\section*{Question}

An abrupt, unrelaxed (110) junction joins Ge (crystal $A$, $z<0$) to GaAs (crystal $B$, $z>0$) on one common lattice of cubic constant $a$. Locate the valence-band edge of $B$ relative to that of $A$ from the mean potential at the tetrahedral interstices. Give two derivations and the assumptions of each.

\section*{Conventions and model}

Here $e>0$, and $V$ is the electrostatic potential energy of an electron at an interstice. With $\boldsymbol\tau=(a/4)(1,1,1)$ and $\mathbf R$ the fcc lattice vectors, Ga sits at $\mathbf R$, As at $\mathbf R+\boldsymbol\tau$, and the interstices at $\mathbf R+2\boldsymbol\tau$ (nearest neighbours As) and $\mathbf R+3\boldsymbol\tau$ (nearest neighbours Ga).

Each atom contributes a neutral, spherical part, whose potential vanishes at distances of $\sqrt3a/4$ and more, and a net point charge. Every interstice is at least $\sqrt3a/4$ from every atom, so the point charges alone fix $V$ there: $V=-e\phi$, where $\phi$ denotes throughout the potential of the net point charges alone. These charges include the electronic response, hence the permittivity is $\varepsilon_0$. There is no doping charge and no external field.

Net charges arise from transfer along bonds. A Ga--As bond puts $+qe$ on Ga and $-qe$ on As, so bulk GaAs carries $\pm Qe$ with $Q=4q$. Bulk Ge carries none. Across the interface, a Ga--Ge bond puts $+q_1e$ on Ga and $-q_1e$ on Ge; a Ge--As bond puts $+q_2e$ on Ge and $-q_2e$ on As.

Let $\bar V$ be the mean of $V$ over the two kinds of interstice, deep in a crystal. The results to be proved are
\begin{equation}
\phi(3\boldsymbol\tau)-\bar\phi=-\left[\phi(2\boldsymbol\tau)-\bar\phi\right]=\frac{\beta Qe}{4\pi\varepsilon_0a},
\label{split}
\end{equation}
\begin{equation}
\Delta E_v\equiv E_v^B-E_v^A=(E_v-\bar V)_B-(E_v-\bar V)_A-\frac{e^2(q_1-q_2)}{2\varepsilon_0a},
\label{result}
\end{equation}
where $\bar\phi=-\bar V/e$ and $\beta$ is a pure number. Sums over all integers $m$ serve both routes:
\begin{equation}
\begin{aligned}
S_1(s)&=\sum_m e^{-(2m+1)^2s},\qquad S_2(s)=\sum_m e^{-4m^2s},\\
S_3(s)&=\sum_m(-1)^me^{-4m^2s},\qquad D=S_1^3-S_2^3+S_3^3 .
\end{aligned}
\label{sums}
\end{equation}

\section*{Derivation 1: Fourier series and plane averages [8 marks]}

\textbf{Bulk.} Measure $\phi$ from its cell average. With cell volume $\Omega=a^3/4$, Poisson's equation gives
\begin{equation}
\phi(\mathbf r)=\frac{Qe}{\varepsilon_0\Omega}\left[f(\mathbf r)-f(\mathbf r-\boldsymbol\tau)\right],\qquad
f(\mathbf r)=\sum_{\mathbf G\ne0}\frac{\cos\mathbf G\cdot\mathbf r}{G^2},
\end{equation}
the series being the limit of Gaussian charges of vanishing width. The function $f$ is even and periodic, and $4\boldsymbol\tau$ is a lattice vector, so $f(3\boldsymbol\tau)=f(-\boldsymbol\tau)=f(\boldsymbol\tau)$. Therefore
\begin{equation}
\phi(3\boldsymbol\tau)=\frac{Qe}{\varepsilon_0\Omega}\left[f(\boldsymbol\tau)-f(2\boldsymbol\tau)\right]=-\phi(2\boldsymbol\tau).
\end{equation}
The interstitial mean of the point-charge potential $\phi$ equals its cell average, whatever $Q$ is.

For the coefficient, write $\mathbf G=(2\pi/a)(h,k,l)$ with $h,k,l$ all odd or all even. For odd indices $\cos\mathbf G\cdot\boldsymbol\tau-\cos2\mathbf G\cdot\boldsymbol\tau=0-(-1)=1$. For even indices it is $(-1)^{(h+k+l)/2}-1$, which vanishes at $\mathbf G=0$. Using $1/N=\int_0^\infty e^{-Ns}\,ds$ with $N=h^2+k^2+l^2$,
\begin{equation}
\phi(3\boldsymbol\tau)=\frac{Qe}{\pi^2\varepsilon_0a}\int_0^\infty D\,ds,
\qquad \beta=\frac4\pi\int_0^\infty D(s)\,ds .
\label{fourier}
\end{equation}
The integral gives $\beta=$ 0.2878. This proves \eqref{split}.

\textbf{Junction.} The four bonds of an atom have components $d,-d,0,0$ along $z$, with $d=a/(2\sqrt2)$ the plane spacing. Each plane holds two atoms per area $\mathcal A=a^2/\sqrt2$. The last GaAs plane therefore carries, per area $\mathcal A$,
\begin{equation}
(3q+q_1)e-(3q+q_2)e=(q_1-q_2)e,
\end{equation}
the last Ge plane carries $-(q_1-q_2)e$, and all other planes are neutral. The plane average of the point-charge potential $\phi$ thus changes only between these two planes:
\begin{equation}
\bar\phi_B-\bar\phi_A=\frac{(q_1-q_2)e\,d}{\varepsilon_0\mathcal A}=\frac{(q_1-q_2)e}{2\varepsilon_0a}.
\label{step}
\end{equation}
Components of $\phi$ of lateral wave vector $g\neq0$ fall as $e^{-g|z|}$ away from their plane. Deep in each crystal $\phi$ is consequently the point-charge potential of the bulk plus a constant, and the plane average of $\phi$ equals its interstitial mean. Hence $\bar V_B-\bar V_A=-e(\bar\phi_B-\bar\phi_A)$. A constant shifts $E_v$ and $\bar V$ equally, so $E_v-\bar V$ is a bulk quantity. Writing $E_v=(E_v-\bar V)+\bar V$ on both sides and subtracting gives \eqref{result}.

\section*{Derivation 2: neutral clusters in real space [8 marks]}

\textbf{Bulk.} Assign half of each bond's charge pair to its Ga atom and half to its As atom. A Ga cluster then has $+Qe/2$ at the centre and $-Qe/8$ on each of four neighbours at $\mathbf b_n$; an As cluster is its inverted copy with opposite charges. Since
\begin{equation}
\sum_n\mathbf b_n=0,\qquad \sum_n b_{n,i}b_{n,j}=\frac{a^2}{4}\delta_{ij},
\end{equation}
a cluster has no monopole, dipole or quadrupole. Its potential falls at least as $r^{-4}$, and the lattice sum converges absolutely.

Inversion through a bond centre, $\mathbf r\to\boldsymbol\tau-\mathbf r$, exchanges the two kinds of cluster and reverses every charge. Thus $\phi(\boldsymbol\tau-\mathbf r)=-\phi(\mathbf r)$. It takes $2\boldsymbol\tau$ to $-\boldsymbol\tau=3\boldsymbol\tau-4\boldsymbol\tau$, an interstice of the other kind. The two potentials are opposite and their mean is zero for every $Q$.

For the coefficient, insert $1/r=(2/\sqrt\pi)\int_0^\infty e^{-r^2t^2}dt$. One Ga and one As cluster together have vanishing moments through second order, so the lattice sum of the absolute values of their Gaussian potentials stays bounded as $t\to0$, and sum and integral may be exchanged. Put $s=a^2t^2/16$. Seen from $3\boldsymbol\tau$, the Ga sites lie at $(a/4)$ times half of all odd triples; reversing one coordinate gives the other half with equal lengths, so their Gaussians sum to $S_1^3/2$. The As sites lie at $(a/2)(l,m,n)$ with $l+m+n$ odd, and sum to $(S_2^3-S_3^3)/2$. With $dt=2\,ds/(a\sqrt s)$,
\begin{equation}
\phi(3\boldsymbol\tau)=\frac{Qe}{4\pi\varepsilon_0a}\,\frac{2}{\sqrt\pi}\int_0^\infty\frac{D(s)}{\sqrt s}\,ds .
\label{real}
\end{equation}
This integral gives $\beta=$ 0.2878, in agreement with \eqref{fourier}.

\textbf{Junction.} Complete the clusters of the last GaAs plane by adding the missing half bonds to Ge sites, and subtract the same charges again. The junction then consists of complete clusters in $B$ plus a layer of bond pairs: $q_1-q/2$ on each Ga--Ge bond and $q_2-q/2$ on each Ge--As bond. The complete clusters give the bulk potential of zero interstitial mean deep in $B$, and a potential that vanishes deep in $A$.

The layer has the normal dipole per area
\begin{equation}
P=\frac{ed}{\mathcal A}\left[\left(q_1-\frac q2\right)-\left(q_2-\frac q2\right)\right]=\frac{ed(q_1-q_2)}{\mathcal A}.
\end{equation}
Far away its sum becomes an integral. In-plane dipole components cancel by oddness, higher moments die out with distance, and for $z>0$
\begin{equation}
\phi=\frac{P}{4\pi\varepsilon_0}\int_0^\infty\frac{2\pi\rho z\,d\rho}{(\rho^2+z^2)^{3/2}}=\frac{P}{2\varepsilon_0}.
\end{equation}
For $z<0$ the sign is reversed. The interstitial means therefore differ by $P/\varepsilon_0=(q_1-q_2)e/(2\varepsilon_0a)$. An electron's mean interstitial energy changes by $-e$ times this amount. Since a constant moves $E_v$ and $\bar V$ together, adding $E_v-\bar V$ on each side gives \eqref{result}.

\section*{Numerical check}

Take the assumed model parameters $a=$ 0.565 nm, $Q=$ 0.2, $q_1=$ 0.03, $q_2=$ 0.02, and $E_v-\bar V=$ 2.0 eV for $A$ and 1.5 eV for $B$. Equation \eqref{split} gives
\begin{equation}
V(2\boldsymbol\tau)-V(3\boldsymbol\tau)=\frac{\beta Qe^2}{2\pi\varepsilon_0a},
\end{equation}
which is 0.293 eV; at known $a$ this difference measures $Q$. The dipole term is −0.160 eV and $\Delta E_v=$ −0.660 eV.

The compiled 300 K gaps, 0.66 eV for Ge and 1.42 eV for GaAs (both listed by Wing, 2021), then give
\begin{equation}
\Delta E_c\equiv E_c^B-E_c^A=\Delta E_v+E_g^B-E_g^A,
\end{equation}
which is 0.0999 eV. In this model the gap of $A$ lies inside that of $B$.

How far can $q_1$ rise before the gap of $A$ no longer lies inside that of $B$? The figure shows both band-edge offsets against $q_1$, with $q_2=$ 0.02 and the other parameters of the check held fixed. Both fall linearly with the same slope, and $\Delta E_c$ changes sign at $q_1=$ 0.0362, beyond which the conduction-band edge of $B$ lies below that of $A$.

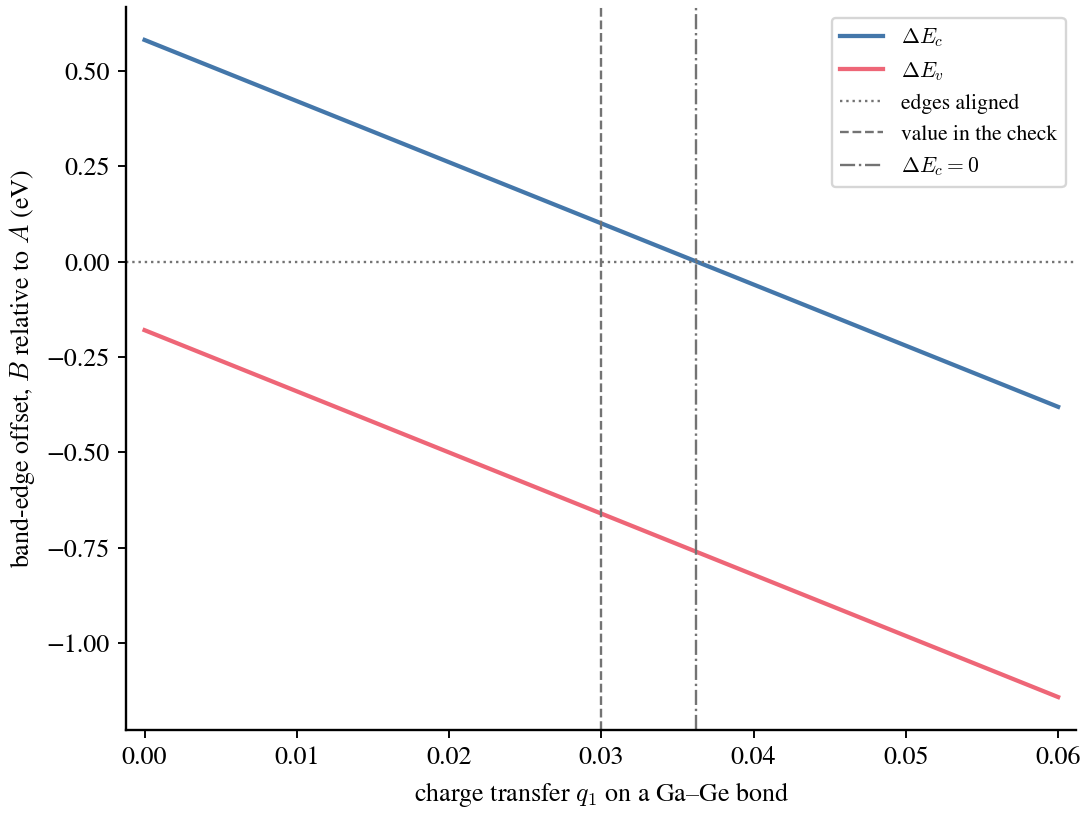

\section*{What each route assumes [4 marks]}

\textbf{Both routes} assume the common unrelaxed lattice, neutral atomic parts that vanish at the interstices, point net charges, bulk charges on all atoms outside the two interface planes, and no macroscopic field deep in either crystal.

\textbf{Derivation 1} assumes periodicity, takes the cell average as the bulk zero of potential, and defines the point-charge series as a limit of Gaussian charges. At the junction it needs the total charge of each plane.

\textbf{Derivation 2} assumes that the charge of each bulk atom divides equally among its four bonds. The vanishing cluster dipole and quadrupole rest on this and on the tetrahedral geometry. It sets no cell average beforehand: the zero of the interstitial mean follows from inversion.